# Twist and the moiré exciton trap in WS₂/WSe₂

**Lecturer.** Here is the problem.

> A rigid WS₂ layer lies on a rigid WSe₂ layer, with parallel orientation and twist $\theta$. The in-plane lattice constants are $a=$ 3.282 Å for WSe₂ and $a'=$ 3.153 Å for WS₂ (compiled values for the bulk 2H crystals at 300 K, arXiv:1605.07067). The model uses them for the single layers.
>
> An interlayer exciton has its hole in WSe₂ and its electron in WS₂, both in valley $K$. Its mass is an assumed $M=$ 0.8 $m_e$. If the WS₂ metal sites are displaced by $\mathbf d$ from the WSe₂ metal sites, its energy shifts by
> $$U=2V\sum_{j=1}^{3}\cos(\mathbf b_j\cdot\mathbf d+\psi),$$
> with assumed $V=$ 20 meV and $\psi=$ 50°, the same at every twist. The metal orbitals have assumed angular momenta $m_v=2$ (valence) and $m_c=0$ (conduction).
>
> For $\theta=0$ and $\theta=$ 2°, find the moiré period and the level spacing of the trap. Which helicity does the trapped ground state absorb? Does the twist improve the confinement?
>
> Conventions: $\mathbf a_1=a(1,0)$, $\mathbf a_2=a(\tfrac12,\tfrac{\sqrt3}{2})$, $\mathbf b_i\cdot\mathbf a_j=2\pi\delta_{ij}$ for $i,j=1,2$, $\mathbf b_3=-\mathbf b_1-\mathbf b_2$, and $\mathbf K=(4\pi/3a,\,0)$. The $\sigma^\pm$ light is absorbed through $p_\pm=p_x\pm ip_y$.

## The period

**Student.** The mismatch is $\delta=a/a'-1=$ 4.09 percent. Can't I just divide $a$ by $\delta$?

**Lecturer.** At zero twist, yes. Let's derive it for any twist. Near $\mathbf r$, the WS₂ lattice looks like the WSe₂ lattice shifted by $\mathbf d(\mathbf r)$. Matching the phases of their lattice waves gives $\mathbf b'_j\cdot\mathbf r=\mathbf b_j\cdot(\mathbf r-\mathbf d)$, so
$$\mathbf b_j\cdot\mathbf d=\mathbf g_j\cdot\mathbf r,\qquad \mathbf g_j=\mathbf b_j-\mathbf b'_j .$$
The lengths are $b=4\pi/(\sqrt3a)$ and $b'=4\pi/(\sqrt3a')$, with angle $\theta$ between them. The cosine rule and $a_M=4\pi/(\sqrt3 g)$ then give
$$a_M=\frac{a}{\sqrt{\delta^2+4(1+\delta)\sin^2(\theta/2)}} .$$
To leading order in small $\theta$ and $\delta$ this is $a/\sqrt{\theta^2+\delta^2}$. The full expression gives 8.02 nm at zero twist and 6.05 nm at 2°.

## The trap

**Student.** I'd put the exciton where metal sits over metal. That's the most symmetric place.

**Lecturer.** There are three registries with threefold symmetry, $\mathbf d_n=n(\mathbf a_1+\mathbf a_2)/3$ with $n=0,1,2$. At each one, all three cosines have the same phase modulo $2\pi$:
$$\phi_n=\psi+\frac{2\pi n}{3},\qquad U_n=6V\cos\phi_n .$$
The energies are 77.1 meV, −118 meV and 41.0 meV for $n=0,1,2$. Metal over metal is $n=0$, and $n=1$ lies lowest.

**Student.** Lowest of three. Why not some point in between?

**Lecturer.** The three phases $\alpha_j$ have the fixed sum $3\psi$, so at a stationary point their sines are equal. Either all three phases agree, which gives the registries above, or one differs and the cosines sum to $\pm\cos\alpha\ge-1$. At $n=1$ the sum is −2.95, which is lower. So the minimum is at $n=1$, with $\phi=$ 170°.

Now expand in the displacement $\mathbf u$ from that minimum. The linear term vanishes because $\sum_j\mathbf g_j=0$. For three vectors at 120°, $\sum_j(\mathbf g_j\cdot\mathbf u)^2=\tfrac32g^2u^2$. Therefore
$$U\simeq 6V\cos\phi-\tfrac32Vg^2\cos\phi\;u^2 .$$
Here $V\cos\phi<0$, so the quadratic term is positive. Set it equal to $\tfrac12M\omega^2u^2$ and insert $g^2=16\pi^2/(3a_M^2)$:
$$\boxed{\hbar\omega=\frac{4\pi\hbar}{a_M}\sqrt{\frac{V|\cos\phi|}{M}}}$$
The two-dimensional oscillator has levels $(N+1)\hbar\omega$ above the minimum, with $N=0,1,2,\dots$ At zero twist the spacing is 67.9 meV; at 2° it is 90.0 meV.

## Does twisting confine better?

**Student.** The spacing went up, so the twist confines the exciton better. Done.

**Lecturer.** Compare it with the kinetic energy that belongs to the moiré wavevector, the recoil energy:
$$E_R=\frac{\hbar^2g^2}{2M}=\frac{8\pi^2\hbar^2}{3Ma_M^2},\qquad \frac{\hbar\omega}{E_R}=\sqrt{\frac{6V|\cos\phi|}{E_R}}\propto a_M .$$
From zero twist to 2°, the spacing grows by a factor 1.33, but the recoil energy grows by 1.76. The ground state has rms radius $\ell=\sqrt{\hbar/(M\omega)}\propto a_M^{1/2}$. It shrinks more slowly than the cell, so $\ell/a_M\propto a_M^{-1/2}$ rises.

**Student.** That still leans on the parabola. What does the full cosine potential say?

**Lecturer.** Diagonalise it in plane waves $\mathbf q+m\mathbf g_1+n'\mathbf g_2$, with $m,n'$ from $-4$ to $4$. The kinetic energy at $\mathbf q=0$ is $E_R(m^2+n'^2-mn')$, and a step by $+\mathbf g_j$ has matrix element $Ve^{i\psi}$. The reverse step has the complex conjugate. The miniband spread below is the lowest energy at the corner of the moiré Brillouin zone minus that at $\mathbf q=0$.

| Quantity | $\theta=0$ | $\theta=$ 2° |
|---|---|---|
| $a_M$ (nm) | 8.02 | 6.05 |
| $E_R$ (meV) | 39.0 | 68.5 |
| harmonic $\hbar\omega$ (meV) | 67.9 | 90.0 |
| $\hbar\omega/E_R$ | 1.74 | 1.31 |
| $\ell/a_M$ | 0.148 | 0.170 |
| first gap at $\mathbf q=0$, full potential (meV) | 57.5 | 77.4 |
| lowest miniband spread (meV) | 0.185 | 1.95 |

At both angles the full gap lies below the harmonic spacing. The miniband spread is larger at 2°, so neighbouring traps are coupled more strongly there. The twist raises the level spacing and weakens the confinement relative to the cell.

The diagonalisation in plane waves can be repeated at every twist: the plot shows the first gap at $\mathbf q=0$ and the lowest miniband spread against $\theta$ on a logarithmic energy scale, with $V=$ 20 meV, $\psi=$ 50° and $M=$ 0.8 $m_e$ held fixed. Both rise with the twist, but the spread rises much more steeply: from zero twist to 2° it grows by a factor 11, the gap only by 1.35.

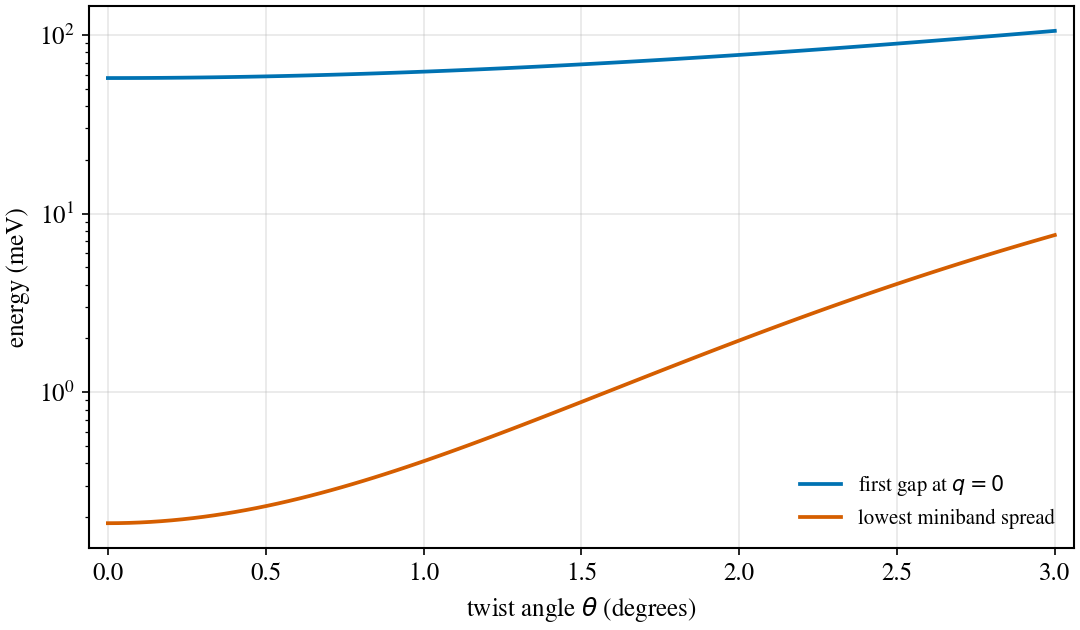

## The helicity

**Student.** At least the helicity is easy. The orbitals haven't changed, so it must be the same at every registry.

**Lecturer.** The orbitals haven't, but the Bloch phases have. Treat the bilayer near the trap as commensurate, with shift $\mathbf d_n$, and rotate by 120° about a WSe₂ metal site. An orbital of angular momentum $m$ gains $e^{-2\pi im/3}$, so the valence state has
$$\lambda_v=e^{-4\pi i/3}.$$
The WS₂ sites are displaced by $\mathbf d_n$. Their Bloch sum gains the further factor $e^{i(C_3\mathbf K-\mathbf K)\cdot\mathbf d_n}$, and the scalar product is $-2\pi n/3$. With $m_c=0$,
$$\lambda_c=e^{-2\pi in/3}.$$

**Student.** And if I rotate about a different threefold axis?

**Lecturer.** That adds a lattice translation. Both states have wavevector $\mathbf K$, so both gain the same phase and $\lambda_c/\lambda_v$ stays put.

Under the rotation $p_\pm$ gains $e^{\mp2\pi i/3}$, and $p_z$ gains 1. Write $s=\pm1,0$ for these three. The matrix element $\langle c|p_s|v\rangle$ can be nonzero only if $\lambda_c=\lambda_v e^{-2\pi is/3}$, which means
$$s=n-2\pmod 3 .$$

| Registry | $s$ | Allowed light |
|---|---|---|
| $n=0$ | $+1$ | $\sigma^+$ |
| $n=1$ | $-1$ | $\sigma^-$ |
| $n=2$ | $0$ | polarised along $z$ |

The oscillator ground state is unchanged by the rotation, so it adds no angular momentum. The exciton trapped at $n=1$ therefore absorbs $\sigma^-$.

**Student.** So metal over metal would have given me $\sigma^+$, and I'd have had both the site and the helicity wrong.

**Lecturer.** Yes: $\psi$ selects the registry, and the registry fixes the helicity. Time reversal gives the exciton in the opposite valley the opposite helicity, $\sigma^+$, at the same trap.